Optimum number of stages for the greatest bandwidth at fixed total gain

A required voltage gain G can be shared among N identical stages. If each stage has one pole and a fixed gain-bandwidth product W, adding stages lowers the gain asked of each and so widens each stage, while multiplying more low-pass responses together narrows the chain. This page derives the bandwidth of the chain and the stage number that makes it greatest. For large G the optimum lies near N = 2 ln G, with a gain of √e per stage and a total bandwidth of about W √(ln 2/(2e ln G)). The meaning of "near" and "about" is fixed by bounds derived below.

1. Premises and conventions

Signals are small and sinusoidal, with time dependence exp(j2πft) and j² = −1. The frequency f, the product W and all bandwidths are ordinary frequencies, measured in hertz. The symbol ln is the natural logarithm and e is its base. Gains are ratios of voltage amplitudes, so a gain G is 20 log₁₀ G in decibels.

P1. Each stage is linear and one-way. Stage n, with n = 1, …, N, senses the voltage vₙ₋₁ at its input node and draws a current gₘvₙ₋₁ out of its output node, whose voltage is vₙ. The transconductance gₘ is real, positive and independent of frequency. No signal passes from the output of a stage back to its input. For a common-emitter bipolar stage the input node is the base and the output node is the collector.

P2. Each output node is tied to ground by a resistance R in parallel with a capacitance C. These two elements contain the whole loading of the node: the output admittance of the stage, its load and the input admittance of the next stage. The last node carries the same R and C as the others. An ideal voltage source sets the input voltage v₀, and no further network couples the stages.

P3. The values of gₘ and C are the same in all stages and depend on neither R nor N. The resistance R is the same in all stages and can be set to whatever positive value the required gain calls for.

P4. The magnitude of the total gain at zero frequency is a prescribed number G > 1. The bandwidth B is the half-power frequency, at which the squared magnitude of the total gain has fallen to G²/2.

The task is to choose the positive integer N, and with it R, so that B is greatest.

2. One stage

By P1 and P2, Kirchhoff's current law at node n reads

    gₘvₙ₋₁ + (1/R + j2πfC) vₙ = 0.

Solving for vₙ and multiplying numerator and denominator by R gives

    vₙ/vₙ₋₁ = −A/(1 + jf/f_p),   A = gₘR,   f_p = 1/(2πRC).   (1)

Here A is the magnitude of the stage gain at zero frequency. The response has a single pole, and its squared magnitude A²/[1 + (f/f_p)²] falls to half its zero-frequency value at f = f_p. Thus f_p is the bandwidth of one stage. In the product of gain and bandwidth the resistance cancels:

    A f_p = gₘ/(2πC) = W.   (2)

This defines W. By P3 it is a constant of the design: changing R trades A against f_p and leaves their product unchanged.

3. The bandwidth of the chain

The loading of each stage by the next is already contained in R and C, so (1) holds for every stage within the chain. The total response H = v_N/v₀ is therefore the product of N equal factors:

    H(f) = (−A)^N/(1 + jf/f_p)^N,

    |H(f)|² = A^(2N)/[1 + (f/f_p)²]^N.   (3)

The sign (−1)^N drops out of the magnitude. At f = 0, P4 requires A^N = G. Together with (2) this fixes the gain and the bandwidth of each stage:

    A = G^(1/N),   f_p = W G^(−1/N).   (4)

The right side of (3) decreases steadily with f, so there is a single half-power frequency. It satisfies

    [1 + (B/f_p)²]^N = 2.

Taking the Nth root, subtracting 1 and taking the positive square root gives

    B = f_p S(N),   S(N) = √(2^(1/N) − 1).   (5)

We call S the shrinkage factor. It equals 1 for one stage and decreases as N grows. Inserting f_p from (4) yields the function to be maximised:

    B(N) = W G^(−1/N) √(2^(1/N) − 1).   (6)

For one stage B(1) = W/G. As N grows without limit, G^(−1/N) rises towards 1 while S tends to zero, so B tends to zero. Since B(N) is positive for every N, some finite stage number gives the greatest bandwidth. Because W is a common factor in (6), that number depends on G and not on W.

4. The optimum in the large-N form

Write 2^(1/N) = exp(y) with y = (ln 2)/N. The exponential series gives

    2^(1/N) − 1 = y + y²/2 + y³/6 + …

Keeping the first term defines the large-N form of the bandwidth,

    B_L(N) = W G^(−1/N) √((ln 2)/N).   (7)

The error of this replacement can be bounded. Dividing (6) by (7) gives (B/B_L)² = (exp(y) − 1)/y. This ratio equals exp(y/2) sinh(y/2)/(y/2), which exceeds exp(y/2) because sinh t > t for t > 0. It is also the mean of exp(t) over 0 ≤ t ≤ y, which is less than exp(y). Taking square roots and using exp(y) = 2^(1/N), we obtain

    2^(1/(4N)) < B(N)/B_L(N) < 2^(1/(2N)).   (8)

So B_L lies below B, and their ratio tends to 1 as N grows.

Now treat N as a positive real variable. The logarithm is an increasing function, so B_L and ln(B_L/W) have their maximum at the same place. From (7),

    ln(B_L/W) = −(ln G)/N − (1/2) ln N + (1/2) ln(ln 2).

Differentiation gives

    d ln(B_L/W)/dN = (ln G)/N² − 1/(2N) = (2 ln G − N)/(2N²).   (9)

The term (ln G)/N² is the relative rate at which the stages widen as the gain is spread more thinly. The term 1/(2N) is the relative rate at which the shrinkage factor falls in this form. The difference is positive for N < 2 ln G and negative for N > 2 ln G. Hence B_L has a single maximum, at

    N₀ = 2 ln G.   (10)

The stage gain at this point follows from (4):

    A₀ = G^(1/N₀) = exp[(ln G)/(2 ln G)] = √e.   (11)

It is independent of G and W and has the value 1.649, or 4.34 dB. Equation (10) therefore assigns one stage to every 4.34 dB of total gain. By (2), each stage then has the bandwidth W/√e.

Substituting G^(−1/N₀) = 1/√e and N₀ = 2 ln G into (7) gives the height of the maximum:

    B₀ = W √(ln 2/(2e ln G)).   (12)

Squaring G, which doubles the gain in decibels, doubles N₀ and divides B₀ by √2. The same change divides the single-stage bandwidth W/G by G.

To find the width of the maximum, put u = N/N₀. Then G^(−1/N) = exp[−1/(2u)], and dividing (7) by (12) gives

    B_L/B₀ = u^(−1/2) exp[(1 − 1/u)/2].   (13)

This curve contains neither G nor W. With s = ln u its logarithm is

    ln(B_L/B₀) = (1 − s − exp(−s))/2 = −s²/4 + s³/12 − …,

so a small relative departure from N₀ costs bandwidth in second order. Equation (13) gives B_L/B₀ = 0.858 at half the optimum stage number and 0.908 at twice that number. In the large-N form, halving the stage number thus costs more than doubling it.

5. The optimum of the full expression

The maximum of (6) can also be found in closed form, which shows how far (10), (11) and (12) are from the optimum of the chain itself. Keep N real, set x = 1/N, and write

    ln(B/W) = φ(x) − x ln G,   φ(x) = (1/2) ln(2^x − 1).   (14)

Since the derivative of 2^x is 2^x ln 2, the first two derivatives of φ are

    φ′(x) = (ln 2)/[2(1 − 2^(−x))],

    φ″(x) = −(ln 2)² 2^(−x)/[2(1 − 2^(−x))²].   (15)

The second derivative is negative for all x > 0. The slope φ′ therefore falls steadily, from +∞ as x → 0 to (ln 2)/2 as x → ∞. A stationary point of (14) requires φ′(x) = ln G, and there are two cases.

If G ≤ √2, then ln G ≤ (ln 2)/2 and φ′ exceeds ln G for every x. The bandwidth then rises with x, which means that it falls with N, and one stage is best.

If G > √2, the equation φ′(x) = ln G has one root. Because φ″ < 0, this root is the maximum, and B falls steadily on both sides of it. Define

    a = (ln 2)/(2 ln G) = (ln 2)/N₀,   (16)

which lies between 0 and 1 in this case. By (15) the condition for the maximum becomes

    1 − 2^(−x) = a.

Thus 2^(−x) = 1 − a and x = −ln(1 − a)/ln 2. With the subscript c marking the optimum over continuous N, the stage number is

    N_c = −(ln 2)/ln(1 − a).   (17)

Using ln G = (ln 2)/(2a), we get ln A_c = (ln G)/N_c = −ln(1 − a)/(2a), so the stage gain is

    A_c = (1 − a)^(−1/(2a)).   (18)

At the same point 2^x − 1 = 1/(1 − a) − 1 = a/(1 − a). Equation (6) then gives B_c = (W/A_c) √(a/(1 − a)), or

    B_c = W √a (1 − a)^((1 − a)/(2a)).   (19)

6. How close the simple formulas are

Throughout this section G > √2, so that 0 < a < 1 and the logarithmic series converges:

    −ln(1 − a) = Σ a^k/k.   (20)

All sums run over k = 1, 2, 3, … . Large G corresponds to small a.

Stage number. The coefficients in (20) satisfy 1/2^(k−1) ≤ 1/k ≤ 1, with both inequalities strict for k ≥ 3. Summing the two geometric series that have these outer coefficients gives

    a/(1 − a/2) < −ln(1 − a) < a/(1 − a).

Take reciprocals, which reverses the inequalities, and multiply by ln 2 = aN₀. By (17) the middle term becomes N_c, and the outer terms become N₀(1 − a/2) and N₀(1 − a). Therefore

    N₀ − ln 2 < N_c < N₀ − (ln 2)/2.   (21)

The value 2 ln G overestimates the continuous optimum, by less than one stage. Inverting the series (20) gives −1/ln(1 − a) = 1/a − 1/2 − a/12 − …, so the difference N₀ − N_c tends to (ln 2)/2 for large G.

Stage gain. Inserting (20) into the logarithm of (18) gives

    ln A_c = 1/2 + a/4 + a²/6 + …   (22)

All terms are positive, so A_c exceeds √e, and it tends to √e as a → 0.

Bandwidth. In terms of a, equation (12) reads B₀ = W √(a/e). Dividing (19) by this and taking the logarithm gives

    ln(B_c/B₀) = 1/2 + (1 − a) ln(1 − a)/(2a).

Multiply (20) by −(1 − a)/a and collect powers of a. The constant term is −1, and the coefficient of a^k is 1/k − 1/(k + 1) = 1/[k(k + 1)]. The constant cancels the 1/2 above, which leaves

    ln(B_c/B₀) = (1/2) Σ a^k/[k(k + 1)] = a/4 + a²/12 + …   (23)

The right side exceeds its first term, a/4. It is less than a/2, because a^k < a for k ≥ 2 and the telescoping sum Σ 1/[k(k + 1)] equals 1. Hence

    exp(a/4) < B_c/B₀ < exp(a/2).   (24)

Equation (12) thus underestimates the continuous maximum, by a relative amount whose leading term is a/4 = (ln 2)/(8 ln G).

7. A whole number of stages

Let N_opt be the positive integer that makes (6) greatest. For G > √2, B rises up to N_c and falls beyond it. So N_opt is one of the two integers next to N_c, or N_c itself if that is an integer, or 1 if N_c < 1. In each case it differs from N_c by less than 1, and (21) gives

    N₀ − 1 − ln 2 < N_opt < N₀ + 1 − (ln 2)/2.   (25)

To decide between neighbours, compare them directly. By (14), the inequality B(N + 1) > B(N) is equivalent to

    [1/N − 1/(N + 1)] ln G > φ(1/N) − φ(1/(N + 1)).

The bracket on the left equals 1/[N(N + 1)]. Dividing by it and exponentiating shows that N + 1 stages give more bandwidth than N stages when G exceeds the threshold

    T_N = [(2^(1/N) − 1)/(2^(1/(N+1)) − 1)]^(N(N+1)/2),   (26)

and less when G is below it. By its construction, ln T_N is the slope of the chord of φ between x = 1/(N + 1) and x = 1/N. As N increases, this interval moves to smaller x, where φ is steeper by (15). The thresholds therefore increase with N. If G lies between T_(N−1) and T_N, every added stage up to the Nth widens the band and every further stage narrows it. With the convention T₀ = 1,

    N_opt = N   for   T_(N−1) < G < T_N.   (27)

At G = T_N the two neighbours tie. The first threshold is T₁ = 1/(√2 − 1) = 1 + √2, so a second stage adds bandwidth once G exceeds 1 + √2.

It remains to bound the bandwidth reached with a whole number of stages, again for G > √2. From above, B(N_opt) ≤ B_c, and by (24) and (16) this is less than B₀ 2^(1/(2N₀)). From below, take the integer N′ with N₀ ≤ N′ < N₀ + 1. Then B(N_opt) ≥ B(N′) by the definition of N_opt, and B(N′) > B_L(N′) by (8). For N′ the ratio u in (13) obeys 1 ≤ u < 1 + 1/N₀, so the exponential factor there is at least 1 and the factor u^(−1/2) exceeds (1 + 1/N₀)^(−1/2). Together these give

    (1 + 1/N₀)^(−1/2) < B(N_opt)/B₀ < 2^(1/(2N₀)).   (28)

As G grows, so does N₀, and both bounds in (28) tend to 1. By (25) the ratio N_opt/N₀ tends to 1 as well. The stage gain G^(1/N_opt) = exp[N₀/(2N_opt)] then tends to √e.

This establishes the result. Under P1 to P4, the chain of greatest bandwidth has

    N_opt ≈ 2 ln G,   A ≈ √e,   B ≈ W √(ln 2/(2e ln G)),

where each sign ≈ means that the ratio of the two sides tends to 1 as G → ∞. For any G > √2 the departures are bounded by (25) and (28), and for any G > 1 the best whole number follows from (27).

8. Numerical illustration: an InP bipolar amplifier

Represent an InP bipolar amplifier by the model of P1 to P4, with a given total voltage gain G = 10, or 20 dB, and a given gain-bandwidth product W = 400 GHz per stage. The numbers that follow are those of this model.

The simple formulas (10), (11) and (12) give N₀ = 4.61 stages, a stage gain of 1.649 and a bandwidth B₀ = 94.1 GHz.

For the full expression, (16) gives a = 0.151. Equations (17), (18) and (19) then give N_c = 4.25, A_c = 1.719 and B_c = 97.9 GHz. The difference N₀ − N_c = 0.356 lies between the limits 0.347 and 0.693 set by (21). The ratio B_c/B₀ = 1.0405 lies between the limits 1.0383 and 1.0782 set by (24).

For whole numbers of stages, (4), (5) and (6) give:

    N    stage gain A    f_p in GHz    shrinkage S    B in GHz
    1    10.000           40.0         1.000          40.0
    2     3.162          126.5         0.644          81.4
    3     2.154          185.7         0.510          94.7
    4     1.778          224.9         0.435          97.8
    5     1.585          252.4         0.386          97.3
    6     1.468          272.5         0.350          95.4
    7     1.389          287.9         0.323          92.9

The thresholds (26) on either side of the required gain are T₃ = 6.72 and T₄ = 11.1, so (27) selects four stages, in agreement with the table. Rounding N₀ to the nearest integer would select five stages, with 0.53 percent less bandwidth. Three stages give 3.3 percent less than four.

The plot below shows the full bandwidth (6) and its large-N form (7) against N for G = 10 and W = 400 GHz, with the values from the table as points. The large-N form lies below the full expression throughout, as (8) requires, and peaks at N₀ = 4.61, slightly beyond the true maximum at N_c = 4.25. Both curves rise steeply over the first few stages and fall slowly past their peaks, which is why one stage more than the optimum costs so little bandwidth.

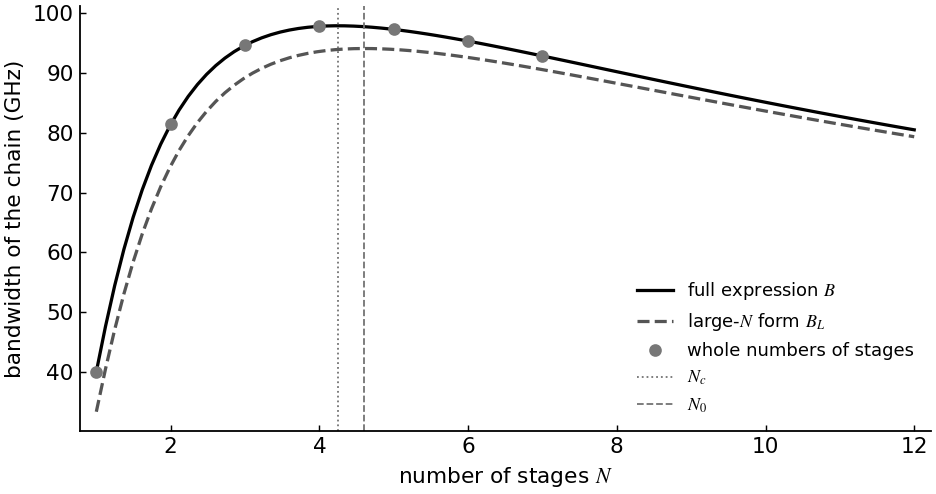

To turn the four-stage optimum into element values, take an assumed transconductance gₘ = 50 mA/V. Equation (2) then requires a node capacitance C = gₘ/(2πW) = 19.9 fF. The stage gain G^(1/4) = 1.778 requires R = A/gₘ = 35.6 Ω, which by (1) places each pole at f_p = 224.9 GHz.

With the shrinkage factor S(4) = 0.435, the four-stage chain has a bandwidth of 97.8 GHz. This is 2.45 times the 40.0 GHz of a single stage with the same total gain, and 4.0 percent above the estimate W √(ln 2/(2e ln G)).